\section*{What current density does an accelerated electromigration test permit in use?}

\subsection*{Question}

I have copper logic wires that were run to failure at 300~$^\circ$C with a current density $j_s$. Their failure times are lognormal with median $t_{50,s}$, and the natural logarithms of the times have standard deviation $s$. Wires of the same kind will be used at 105~$^\circ$C, and at most a fraction $F$ of them may have failed by the target life $t_L$.

With Black's law I can move the median from the test to the use temperature. I am stuck on the spread. Does it enter the current density as $e^{s z}$ or as $e^{s z/n}$, where $z$ is the normal quantile of $F$, and which sign does it have? My real target is also set for a whole circuit with many wires. How do I turn it into a value of $F$ for one wire?

\subsection*{Answer}

The spread enters as $e^{s z_F/n}$, with $z_F=\Phi^{-1}(F)$, which is negative for $F<1/2$. The largest permitted current density is
\begin{equation}
j_{\rm use}=j_s\left(\frac{t_{50,s}}{t_L}\right)^{1/n}
\exp\!\left[\frac{E}{nk}\left(\frac1{T_u}-\frac1{T_s}\right)\right]
\exp\!\left[\frac{s\,\Phi^{-1}(F)}{n}\right].
\label{result}
\end{equation}
Here $k$ is Boltzmann's constant, $T_u$ and $T_s$ are the absolute temperatures in use and in the test, and $\Phi$ is the standard normal distribution function,
\begin{equation}
\Phi(z)=\frac1{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-u^2/2}\,du .
\label{phi}
\end{equation}
The derivation below starts from single wires, because that shows why the same $s$ may be used at both conditions.

\subsubsection*{Premises}

\begin{enumerate}
\item Each wire carries a constant current density of magnitude $j>0$ at a constant metal temperature $T$. Its life is given by Black's law,
\begin{equation}
t=A\,j^{-n}e^{E/(kT)},
\label{black}
\end{equation}
with $n>0$ and $E>0$. The values of $n$ and $E$ are the same for all wires and hold at both the test and the use condition.
\item The prefactor $A$ differs from wire to wire, but for a given wire it does not depend on $j$ or $T$. Over the population, $\ln A$ is normally distributed with mean $\mu$ and standard deviation $s>0$.
\item The tested wires and the wires in use come from the same population, and the same criterion defines failure in both cases.
\end{enumerate}

The temperature $T$ is that of the metal while the current flows, so it includes any Joule heating. Logarithms of quantities with dimensions refer to their numerical values in one fixed set of units. The results contain differences of such logarithms, from which the choice of units drops out.

\subsubsection*{Step 1: the distribution of lives at one condition}

The logarithm of Eq.~\eqref{black} is
\begin{equation}
\ln t=\ln A-n\ln j+\frac{E}{kT}.
\label{logblack}
\end{equation}
At fixed $j$ and $T$, the last two terms are the same number for every wire. They shift the normal distribution of $\ln A$ without stretching it. Hence $\ln t$ is normal with standard deviation $s$ and mean
\begin{equation}
m(j,T)=\mu-n\ln j+\frac{E}{kT}.
\label{mean}
\end{equation}
This is where the common width comes from: a change of current density or temperature multiplies all lives by one factor, and a common factor leaves the spread of the logarithms unchanged.

The median of a normal variable equals its mean. Since the exponential function is increasing, it carries the median of $\ln t$ to the median of $t$, so
\begin{equation}
t_{50}(j,T)=e^{m(j,T)}=e^{\mu}j^{-n}e^{E/(kT)} .
\label{median}
\end{equation}
The variable $(\ln t-m)/s$ is standard normal. The probability that a wire has failed by time $\tau$ is therefore
\begin{equation}
P(t\le\tau)=\Phi\!\left(\frac{\ln\tau-m}{s}\right)
=\Phi\!\left(\frac{\ln(\tau/t_{50})}{s}\right).
\label{cdf}
\end{equation}
This probability is also the expected failed fraction of a set of such wires.

\subsubsection*{Step 2: the time at which a fraction $F$ has failed}

Let $0<F<1$. The function $\Phi$ is continuous and strictly increasing, and it runs from 0 to 1, so there is one number $z_F=\Phi^{-1}(F)$ with $\Phi(z_F)=F$. Setting the argument in Eq.~\eqref{cdf} equal to $z_F$ gives the time $t_F$ by which the fraction $F$ has failed:
\begin{equation}
\frac{\ln(t_F/t_{50})}{s}=z_F
\quad\Longrightarrow\quad
t_F=t_{50}\,e^{s z_F}.
\label{quantile}
\end{equation}
The integrand in Eq.~\eqref{phi} is even, so $\Phi(0)=1/2$. A fraction $F<1/2$ then has $z_F<0$, and $t_F$ is shorter than the median. This settles the sign: a wider distribution brings the early failures forward and must lower the permitted current density.

\subsubsection*{Step 3: from the test median to the use median}

Write $t_{50,s}=t_{50}(j_s,T_s)$. We divide Eq.~\eqref{median} at the condition $(j,T_u)$ by the same equation at $(j_s,T_s)$. The unknown factor $e^\mu$ cancels, and
\begin{equation}
t_{50}(j,T_u)=t_{50,s}\left(\frac{j}{j_s}\right)^{-n}a_T,
\qquad
a_T=\exp\!\left[\frac Ek\left(\frac1{T_u}-\frac1{T_s}\right)\right].
\label{transfer}
\end{equation}
For $T_u<T_s$ the bracket is positive and $a_T>1$. At equal current density, the cooler wire lives longer by the factor $a_T$.

\subsubsection*{Step 4: solving for the current density}

The requirement is that the failed fraction at $t_L$ does not exceed $F$:
\begin{equation}
\Phi\!\left(\frac{\ln[t_L/t_{50}(j,T_u)]}{s}\right)\le F=\Phi(z_F).
\label{requirement}
\end{equation}
Because $\Phi$ is strictly increasing, this is equivalent to the same inequality between the arguments. Multiplication by $s>0$ and exponentiation preserve its direction, so
\begin{equation}
\frac{t_L}{t_{50}(j,T_u)}\le e^{s z_F}
\quad\Longleftrightarrow\quad
t_{50}(j,T_u)\ge t_L\,e^{-s z_F}.
\label{medianneeded}
\end{equation}
For small $F$ the exponent $-s z_F$ is positive: the median in use must exceed the target life by the factor $e^{s|z_F|}$. We now insert Eq.~\eqref{transfer} and multiply by the positive quantity $(j/j_s)^n e^{s z_F}/t_L$:
\begin{equation}
\left(\frac{j}{j_s}\right)^{n}\le
\frac{t_{50,s}}{t_L}\,a_T\,e^{s z_F}.
\label{power}
\end{equation}
Both sides are positive and $n>0$, so taking the power $1/n$ also preserves the inequality. This gives $j\le j_{\rm use}$ with $j_{\rm use}$ from Eq.~\eqref{result}.

Each step was an equivalence. Every current density up to $j_{\rm use}$ therefore meets the requirement, and every larger one violates it. The power $1/n$ acts on the whole right-hand side of Eq.~\eqref{power}, which is why the spread appears as $e^{s z_F/n}$. A factor in life is worth its $n$th root in current density.

\subsubsection*{Step 5: what happens at another current density}

At $j=j_{\rm use}$ equality holds in Eq.~\eqref{medianneeded}, so $\ln[t_L/t_{50}(j_{\rm use},T_u)]=s z_F$. Going from $j_{\rm use}$ to $j$ divides the median by $(j/j_{\rm use})^n$ and adds $n\ln(j/j_{\rm use})$ to this logarithm. The failed fraction at the target life becomes
\begin{equation}
F(j)=\Phi\!\left(z_F+\frac ns\ln\frac{j}{j_{\rm use}}\right).
\label{overload}
\end{equation}
The ratio $n/s$ sets how sharply the fraction responds to an excess current. A narrow distribution permits more current for $F<1/2$, but it also moves the argument of $\Phi$ faster once the limit is passed.

\subsubsection*{Step 6: from the circuit to one wire}

Suppose that the circuit has $N$ wires, that their lives are independent, and that the circuit fails when its first wire fails. If every wire has failure probability $F$ at $t_L$, all of them survive with probability $(1-F)^N$. A circuit target $F_c$ therefore requires
\begin{equation}
1-(1-F)^N=F_c
\quad\Longrightarrow\quad
F=1-(1-F_c)^{1/N}.
\label{chain}
\end{equation}
This $F$ goes into Eq.~\eqref{result}.

The wires need not all carry the same current. A wire with $j_i\le j_{\rm use}$ and a temperature no higher than $T_u$ has a median at least as long as the one used above, hence a failure probability $F_i\le F$. The survival probability of the circuit then obeys
\begin{equation}
\prod_{i=1}^{N}(1-F_i)\ge(1-F)^N=1-F_c ,
\end{equation}
so the circuit target is met.

A simpler choice is $F=F_c/N$. Bernoulli's inequality, $(1-x)^N\ge1-Nx$ for $0\le x\le1$ and integer $N\ge1$, gives $(1-F_c/N)^N\ge1-F_c$. This choice also meets the target.

\subsubsection*{Step 7: getting the parameters from tests}

Suppose that $M$ wires are all run to failure at the stress condition, with independent lives $t_1,\dots,t_M$. By Step 1 their logarithms are normal with mean $\ln t_{50,s}$. The estimate
\begin{equation}
\ln\hat t_{50,s}=\frac1M\sum_{i=1}^{M}\ln t_i
\label{estimate}
\end{equation}
has this mean and the standard deviation $s/\sqrt M$, because the variances of independent terms add. Equation~\eqref{result} contains $\ln t_{50,s}$ with the factor $1/n$. With the other parameters fixed, the resulting standard error of $\ln j_{\rm use}$ is $s/(n\sqrt M)$.

Two medians at the same temperature and different current densities $j_1$ and $j_2$ give the exponent. Two medians at the same current density and different temperatures $T_1$ and $T_2$ give the activation energy. Taking the ratios from Eq.~\eqref{median},
\begin{equation}
n=\frac{\ln[t_{50}(j_1,T)/t_{50}(j_2,T)]}{\ln(j_2/j_1)},
\qquad
E=k\,\frac{\ln[t_{50}(j,T_1)/t_{50}(j,T_2)]}{1/T_1-1/T_2}.
\label{extract}
\end{equation}

\subsubsection*{Step 8: how errors in the parameters carry over}

The logarithm of Eq.~\eqref{result} is
\begin{equation}
\ln\frac{j_{\rm use}}{j_s}=\frac1n\left[
\ln\frac{t_{50,s}}{t_L}+\frac Ek\left(\frac1{T_u}-\frac1{T_s}\right)+s z_F\right].
\label{logresult}
\end{equation}
Differentiating with respect to one parameter at a time, with the others fixed, we find
\begin{align}
\frac{\partial\ln j_{\rm use}}{\partial E}&=\frac1{nk}\left(\frac1{T_u}-\frac1{T_s}\right),
&
\frac{\partial\ln j_{\rm use}}{\partial s}&=\frac{z_F}{n},
\label{sens1}\\
\frac{\partial\ln j_{\rm use}}{\partial n}&=-\frac1n\ln\frac{j_{\rm use}}{j_s},
&
\frac{\partial\ln j_{\rm use}}{\partial T_u}&=-\frac{E}{nkT_u^2}.
\label{sens2}
\end{align}
For $T_u<T_s$, an activation energy that is taken too large makes the permitted current density too large. Since Eq.~\eqref{logresult} is linear in $E$, a finite error $\Delta E$ multiplies $j_{\rm use}$ by
\begin{equation}
\exp\!\left[\frac{\Delta E}{nk}\left(\frac1{T_u}-\frac1{T_s}\right)\right].
\label{energyerror}
\end{equation}
For $F<1/2$, a width that is taken too small errs in the same unsafe direction. The effect of $n$ depends on the direction of the extrapolation in current. If $j_{\rm use}<j_s$, an exponent that is taken too large gives too large a result; if $j_{\rm use}>j_s$, it gives too small a result.

The last derivative also tells you how to treat Joule heating. Let the metal temperature be a continuous, nondecreasing function $T(j)$, positive at $j=0$. The condition then reads $j\le j_{\rm use}(T(j))$. Its left side rises strictly from zero without bound, while its right side starts at a positive value and does not rise. The two sides meet at one current density, which is the limit with heating included.

\subsubsection*{Numerical illustration: copper logic wiring}

Take metal temperatures of 105~$^\circ$C in use and 300~$^\circ$C in the test. Adding 273.15 converts them to kelvin:
\begin{equation}
T_u=378.15\ {\rm K},\qquad T_s=573.15\ {\rm K}.
\end{equation}
The test readings are made up for this example: at $j_s=20$~mA/$\mu$m$^2$ the median life is 50 hours. The target life is 10 years of 365 days each. The circuit has 1 million independent wires and a permitted failure probability $F_c=0.001$ at the target life.

For the model I assume $E=0.85$~eV, $n=1.5$ and $s=0.4$. The current density obtained below is a result of this model, not a material constant of copper.

\textbf{Fraction for one wire.} Equation~\eqref{chain} gives an $F$ of 1.00 failures per billion wires. Solving $\Phi(z_F)=F$ numerically gives
\begin{equation}
z_F=-5.998.
\end{equation}

\textbf{The three contributions.} The terms in the bracket of Eq.~\eqref{logresult} are
\begin{align}
\ln\frac{t_{50,s}}{t_L}&=-7.469,\\
\frac Ek\left(\frac1{T_u}-\frac1{T_s}\right)&=8.875,\\
s z_F&=-2.399.
\end{align}
The lower temperature works in favour of the wire. The longer life and the small permitted fraction work against it.

\textbf{Current density.} Adding the terms and dividing by $n$ gives
\begin{equation}
\ln\frac{j_{\rm use}}{j_s}=-0.662,
\qquad
j_{\rm use}=10.3\ {\rm mA}/\mu{\rm m}^2 .
\end{equation}
The permitted current density is 0.516 times that of the test.

\textbf{The cost of leaving out the spread.} Setting $z_F=0$ would give 51.1~mA/$\mu$m$^2$. At that current density, each wire would have failed by the target life with probability $1/2$.

\textbf{The cost of exceeding the limit.} If all wires carry 1.2 times $j_{\rm use}$ at the same metal temperature, Eq.~\eqref{overload} gives 53.6 failures per billion wires at the target life. The failure probability of the circuit rises from 0.001 to 0.0522.

The failure probability at the target life is plotted against the current density in use, for one wire and for the circuit of 1 million wires that all carry this current density, with the metal held at 105~$^\circ$C and $E=0.85$~eV, $n=1.5$ and $s=0.4$. The circuit curve crosses its target $F_c$ at $j_{\rm use}$ and then climbs steeply towards 1. At the limit without spread, where one wire fails with probability $1/2$, the circuit is practically certain to fail.

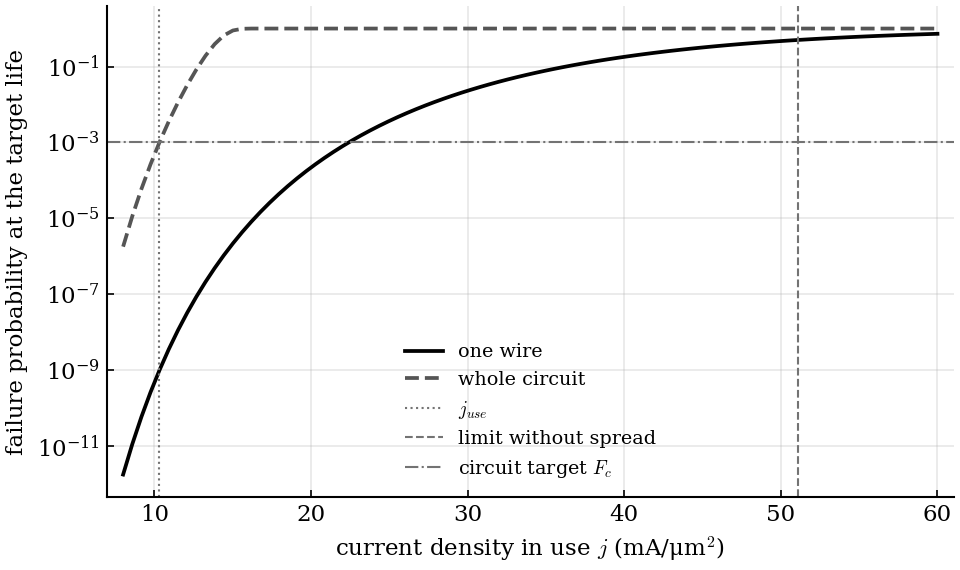

\textbf{The cost of an error in $E$.} If the activation energy is lower than assumed by 0.05~eV, Eq.~\eqref{energyerror} with $\Delta E<0$ multiplies the limit by 0.706. The permitted current density is then 7.28~mA/$\mu$m$^2$.